# Reading the critical radius from an energy curve

On a growing crystal, a step one layer high can be pinned at both ends by screw dislocations of opposite sign, a distance $d$ apart. Bowing out lengthens the step, which costs energy, but adds crystal, which releases it. The two effects balance when the arc has one particular radius, the critical radius $r_c$. The curves come from a continuum model with rough inputs for SrTiO₃(001) at 1000 K; their axes show areas and energies, but no radius.

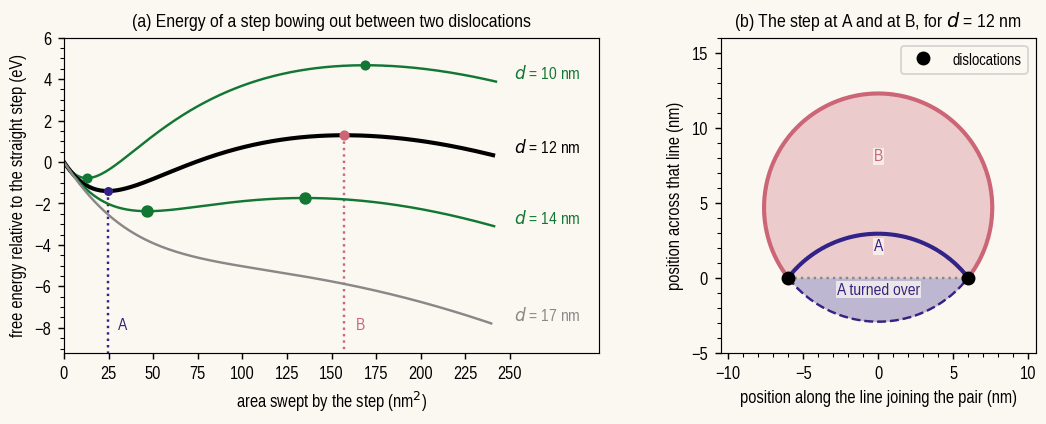

On the black curve in (a), balance occurs twice: at the valley A and at the summit B. Both arcs therefore have radius $r_c$. Panel (b) shows how they fit together: turned over, A fills exactly the part of the circle that B leaves open. The swept areas must then obey

$$S_A+S_B=\pi r_c^2 .$$

Follow the two dotted lines down to the area axis and add the readings. The sum is about 182 nm², so $r_c=\sqrt{182/\pi}\approx7.6$ nm. Each green curve has its valley and summit elsewhere, yet its pair gives the same sum.

A circle of this size cannot pass through points more than $2r_c\approx15$ nm apart. The grey curve accordingly runs downhill all the way. The pair's strain field, omitted here, would raise that limit by a few nanometres.